\section*{Two doped layers, one copper exponent}

\textbf{Lecturer.} Two wafers of a model semiconductor each carry an n$^+$ phosphorus layer on one face. They were annealed together with one copper source until the copper reached equilibrium, so the undoped bulk holds the same copper concentration $C$ in both. The electron density at the annealing temperature falls with depth $x$ as
\begin{equation}
n_E(x)=n_s e^{-x/L_E},\qquad n_G(x)=n_s e^{-x^2/L_G^2}.
\label{eq:profiles}
\end{equation}
Each layer was stripped down to the depth where $n=r n_s$, with $r=0.1$, and the copper in the stripped material was counted per unit area. These readings were made up for this exercise and rounded as data are. The errors are relative standard errors, independent of one another.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Error \\
\hline
$L_E$, exponential profile & $0.50\ \mu$m & $1$\,\% \\
$L_G$, Gaussian profile & $0.80\ \mu$m & $1$\,\% \\
$Q_E$, copper in exponential layer & $1010\ \mu$m$^{-2}$ & $2$\,\% \\
$Q_G$, copper in Gaussian layer & $2880\ \mu$m$^{-2}$ & $2$\,\% \\
$C$, copper in the bulk & $1.02\ \mu$m$^{-3}$ & $3$\,\% \\
$n_s$, surface electron density & $0.030$ nm$^{-3}$ & see next line \\
$\nu=n_{s,G}/n_{s,E}$ & 1 & $0.5$\,\%
\end{tabular}
\end{center}

Find how steeply the trapping of copper depends on $n$, and how strong it is at the surface. Then tell me whether the trapped copper is paired with phosphorus.

\textbf{Student.} Five readings and a ratio, and you want chemistry from them. What ties copper to the electron density at all?

\textbf{Lecturer.} Mass action. Take as premises that substitutional copper in the layer is triply negative, that all species are dilute, that the electrons obey Boltzmann statistics and that the equilibrium constants are the same throughout the layer. In equilibrium, with native defects equilibrated too, neutral substitutional copper has a uniform concentration. Capturing three electrons gives
\begin{equation}
[\mathrm{Cu}_s^{3-}]=K_1[\mathrm{Cu}_s^{0}]\,n^3 .
\label{eq:mass}
\end{equation}
If each such ion then binds $m$ phosphorus donors P$^+$, the concentration of the complex is $K_2[\mathrm{Cu}_s^{3-}][\mathrm{P}^+]^m$.

\textbf{Student.} That has two densities in it, electrons and donors.

\textbf{Lecturer.} Let the intrinsic density be far below $r n_s$, and let copper carry little of the charge. Neutrality then gives $[\mathrm{P}^+]=n$ in the stripped layer, and the complex scales as $n^{3+m}$. Suppose one form dominates the trapped copper. Its concentration, divided by $C$, is the local enhancement
\begin{equation}
k(x)=k_s\left(\frac{n(x)}{n_s}\right)^p,\qquad p=3+m .
\label{eq:k}
\end{equation}
The unknowns are $p$ and $k_s$. Bare copper means $p=3$, one phosphorus partner means $p=4$, two partners mean $p=5$. We shall fit $p$ as a real number and let the data choose.

\subsection*{Why one layer cannot decide}

\textbf{Student.} Then I take the exponential wafer and integrate. Its trapped copper per area, divided by $C$, is a length.

\textbf{Lecturer.} Call that length the capacity $A$. It is the thickness of undoped bulk that would hold as much copper as the layer traps. Integrate both profiles, for now to infinite depth.

\textbf{Student.} Raising the profile to the power $p$ multiplies its exponent by $p$. So
\begin{equation}
A_E=k_s\int_0^\infty e^{-px/L_E}\,dx=\frac{k_sL_E}{p},
\label{eq:AE}
\end{equation}
\begin{equation}
A_G=k_s\int_0^\infty e^{-px^2/L_G^2}\,dx=\frac{k_sL_G}{2}\sqrt{\frac{\pi}{p}} .
\label{eq:AG}
\end{equation}
Each layer acts like a uniform one of strength $k_s$, with thickness $L_E/p$ or $(L_G/2)\sqrt{\pi/p}$. But why bother with the Gaussian? Two exponential layers of different $L_E$ would also give me two equations for two unknowns.

\textbf{Lecturer.} Take logarithms of (\ref{eq:AE}) and look at the unknowns.

\textbf{Student.} $\ln A_E=\ln k_s-\ln p+\ln L_E$. A second exponential layer contains the same combination, $\ln k_s-\ln p$. It gives $k_s/p$ again and nothing more.

\textbf{Lecturer.} The coefficients of $\ln k_s$ and $\ln p$ form a matrix with two equal rows, and its determinant is zero. The Gaussian layer has
\begin{equation}
\ln A_G=\ln k_s-\frac12\ln p+\ln L_G+\ln\frac{\sqrt\pi}{2},
\label{eq:logG}
\end{equation}
and the determinant becomes
\begin{equation}
\det\left(\begin{array}{cc}1&-1\\1&-\frac12\end{array}\right)=\frac12 .
\label{eq:det}
\end{equation}
The different shape separates the two unknowns.

\subsection*{The inversion}

\textbf{Student.} Then I divide (\ref{eq:AG}) by (\ref{eq:AE}). The strength $k_s$ drops out, and so does $C$, because both wafers share it:
\begin{equation}
\rho\equiv\frac{Q_G L_E}{Q_E L_G}=\frac{\sqrt{\pi p}}{2}
\quad\Longrightarrow\quad
p=\frac{4\rho^2}{\pi} .
\label{eq:p}
\end{equation}
The table gives $\rho=1.78$, hence $p=4.04$.

\textbf{Lecturer.} And the strength?

\textbf{Student.} From (\ref{eq:AE}) with $A_E=Q_E/C$,
\begin{equation}
k_s=\frac{pQ_E}{CL_E}=\frac{4}{\pi}\,\frac{Q_G^2L_E}{C\,Q_E\,L_G^2},
\label{eq:ks}
\end{equation}
which is $8010$. I don't trust it yet, though. We integrated to infinity, and you stripped the layers at a finite depth.

\textbf{Lecturer.} Then repeat the integrals with the proper limit.

\textbf{Student.} The exponential profile reaches $r n_s$ at $x=L_E\ln(1/r)$, the Gaussian at $x=L_G\sqrt{\ln(1/r)}$. That makes
\begin{equation}
A_E=\frac{k_sL_E}{p}\left(1-r^p\right),\qquad
A_G=\frac{k_sL_G}{2}\sqrt{\frac{\pi}{p}}\;
\mathrm{erf}\sqrt{p\ln(1/r)} .
\label{eq:finite}
\end{equation}
The ratio now has to be solved for $p$ numerically:
\begin{equation}
\rho=\frac{\sqrt{\pi p}}{2}\,
\frac{\mathrm{erf}\sqrt{p\ln(1/r)}}{1-r^p} .
\label{eq:rhofinite}
\end{equation}

\textbf{Lecturer.} The root is $p=4.0434$, against $4.0440$ from (\ref{eq:p}). Hold that difference against the standard error when we have it.

\textbf{Student.} A second complaint. The stripped material also contains copper that isn't trapped. You counted all of it.

\textbf{Lecturer.} Let the bulk copper be mobile interstitial Cu$^+$. Making a positive ion from neutral copper releases an electron, so its concentration varies as $1/n$, and in the layer it lies below $C$. The untrapped copper per area is therefore less than $C$ times the stripped depth. As a share of the reading that is
\begin{equation}
\frac{C L_E\ln(1/r)}{Q_E}
\quad\mbox{or}\quad
\frac{C L_G\sqrt{\ln(1/r)}}{Q_G},
\label{eq:mobile}
\end{equation}
at most $0.12$\,\% and $0.043$\,\%. The two corrections act on $\rho$ with opposite signs, and $p$ varies as $\rho^2$. To first order $p$ moves by less than twice the larger share.

\textbf{Student.} And the claim that copper carries little charge?

\textbf{Lecturer.} Check it where copper is densest. At the surface the trapped copper is $k_sC$, and $k_sC/n_s$ comes out below one thousandth. Deeper down the ratio of trapped copper to electrons varies as $n^{p-1}$, so it falls further. The dilution premise is consistent with the solution.

\subsection*{What the errors do}

\textbf{Student.} Now the errors. Formula (\ref{eq:p}) is a product of powers, so relative errors add in quadrature with the powers as weights. Each of the four readings enters squared, and each gets the weight 2.

\textbf{Lecturer.} You left out a line of the table.

\textbf{Student.} The ratio $\nu$? It is 1. It doesn't appear in the formula.

\textbf{Lecturer.} It doesn't appear because we set it to 1. Let the Gaussian wafer have the surface density $\nu n_s$, and let $k_s$ belong to the exponential wafer. By (\ref{eq:k}) the Gaussian layer then has the surface strength $k_s\nu^p$, and
\begin{equation}
\ln\rho=p\ln\nu+\frac12\ln\frac{\pi p}{4} .
\label{eq:nu}
\end{equation}
Differentiate at $\nu=1$.

\textbf{Student.} $d\ln\rho=p\,d\nu+dp/(2p)$. Solving for the change in $p$,
\begin{equation}
\frac{dp}{p}=2\,d\ln\rho-2p\,d\nu .
\label{eq:dp}
\end{equation}
The weight is $2p$! A mismatch of the surfaces counts $p$ times as much as the same relative error in a copper count.

\textbf{Lecturer.} The power law does that. A common scale error in both electron densities leaves $\nu$ alone, and with it $p$. What must be known well is the match between the wafers. With $u_Q$, $u_L$, $u_C$ and $u_\nu$ for the relative errors in the table,
\begin{equation}
\left(\frac{u_p}{p}\right)^2=8u_Q^2+8u_L^2+4p^2u_\nu^2 .
\label{eq:up}
\end{equation}

\textbf{Student.} That is $7.51$\,\%, so $p=4.04\pm0.30$. The finite stripping depth moved $p$ by less than a hundredth of this error.

\textbf{Lecturer.} And the bound for the untrapped copper is less than a tenth of it. Both corrections may stay out of the budget.

\textbf{Student.} For $k_s=pQ_E/(CL_E)$ I add the squares again: the error of $p$, then those of $Q_E$, $C$ and $L_E$.

\textbf{Lecturer.} Is the error of $p$ independent of the error of $Q_E$?

\textbf{Student.} No. $p$ was computed from $Q_E$. If $Q_E$ is read too high, $p$ comes out too low, and the product partly compensates.

\textbf{Lecturer.} So go back to the raw readings, the last form of (\ref{eq:ks}). The powers are 2 for $Q_G$, $-1$ for $Q_E$, 1 for $L_E$, $-2$ for $L_G$ and $-1$ for $C$. A mismatch $d\nu$ enters through $p$, with the weight $-2p$. This yields
\begin{equation}
\left(\frac{u_k}{k_s}\right)^2=5u_Q^2+5u_L^2+u_C^2+4p^2u_\nu^2 ,
\label{eq:uk}
\end{equation}
or $7.10$\,\%. Your sum of squares would have given $8.39$\,\%.

\subsection*{Paired or not}

\textbf{Student.} So which is it? $4.04$ isn't a whole number.

\textbf{Lecturer.} The model admits the values $3+m$. Measure the distance of each candidate from the fitted value in standard errors.

\textbf{Student.} For $p=3$ it is $3.4$, for $p=4$ it is $0.1$, for $p=5$ it is $3.1$. Four fits within one standard error, and its neighbours are more than three away. One phosphorus partner per copper ion.

\textbf{Lecturer.} Under which premise?

\textbf{Student.} That the copper is triply negative. Ah. With charge $-z$ the same argument gives $p=z+m$. A doubly negative ion with two partners would also give four.

\textbf{Lecturer.} The exponent measures the sum. The charge has to come from elsewhere, and here it was a premise. With it, $p=4$ means the pair $(\mathrm{Cu}_s\mathrm{P})^{2-}$.

\textbf{Student.} If $p$ is now the integer 4, I needn't carry its error any longer. From the exponential layer,
\begin{equation}
k_s=\frac{4Q_E}{CL_E},\qquad
\left(\frac{u_k}{k_s}\right)^2=u_Q^2+u_L^2+u_C^2 .
\label{eq:k4}
\end{equation}
That is $k_s=7920$ with an error of $3.74$\,\%. And the Gaussian layer, with (\ref{eq:AG}) at $p=4$, gives $7970$. The agreement confirms the exponent a second time!

\textbf{Lecturer.} Divide the two strengths before you celebrate.
\begin{equation}
\frac{k_{s,G}}{k_{s,E}}=\frac{\rho}{\sqrt\pi}=\sqrt{\frac{\hat p}{4}},
\label{eq:same}
\end{equation}
where $\hat p$ is the fitted value from (\ref{eq:p}).

\textbf{Student.} So it is the same comparison in other clothes. Their agreement says that $\hat p$ is close to 4, which I had already used.

The exponential layer is set against the Gaussian one in a plot of the strength $k_s$ that each requires at an assumed exponent $p$, from (\ref{eq:AE}) and (\ref{eq:AG}) with the lengths and copper readings held at their table values. The curves cross at $\hat p=4.04$, so at $p=4$ they nearly agree, while at $p=3$ and $p=5$ they are clearly apart.

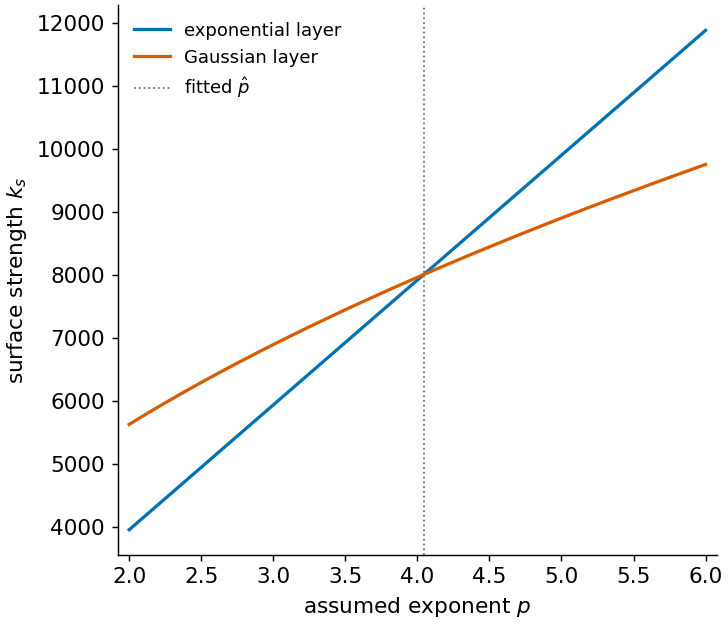

\subsection*{Where the copper sits}

\textbf{Student.} Suppose I accept all this. What does the exponent change for the layer itself?

\textbf{Lecturer.} Ask what share of the trapped copper lies above a depth $d$. For the two profiles, integrated to infinite depth,
\begin{equation}
f_E=1-e^{-pd/L_E},\qquad
f_G=\mathrm{erf}\left(\sqrt p\,\frac{d}{L_G}\right) .
\label{eq:skin}
\end{equation}
Both shares rise with $p$ at fixed $d$ and tend to 1. A steeper law gathers the copper in the most heavily doped skin.

\textbf{Student.} Half the copper in the exponential layer lies above $d=L_E\ln2/p$. With $p=4$ that is $86.6$ nm. Half the phosphorus needs $L_E\ln2$, which is $347$ nm. If I etch away the upper $86.6$ nm, I lose half the capacity.

\textbf{Lecturer.} Now put the layer to use. Take a wafer with undoped bulk of thickness $W=500\ \mu$m, the exponential layer on one face and a fixed amount of copper. Leave out the untrapped copper within the layer, which we bounded. What share stays in the bulk at the same annealing temperature?

\textbf{Student.} The bulk holds $CW$ and the layer $CA_E$, whatever $C$ becomes. So
\begin{equation}
g=\frac{W}{W+A_E},\qquad
u_g=g(1-g)\,\frac{u_A}{A_E},\qquad
\left(\frac{u_A}{A_E}\right)^2=u_Q^2+u_C^2 .
\label{eq:left}
\end{equation}
The capacity is $A_E=Q_E/C=990\ \mu$m, and $g=(33.6\pm0.8)$\,\%. Neither $p$ nor $k_s$ appears. So for this wafer I didn't need your exponent!

\textbf{Lecturer.} For this wafer, no. Now double $n_s$ and keep $L_E$, with the premises still in force.

\textbf{Student.} $k_s$ varies as $n_s^p$, and the capacity with it. With $p=4$ it grows sixteenfold, with $p=3$ it would grow eightfold. The Gaussian wafer has told me which.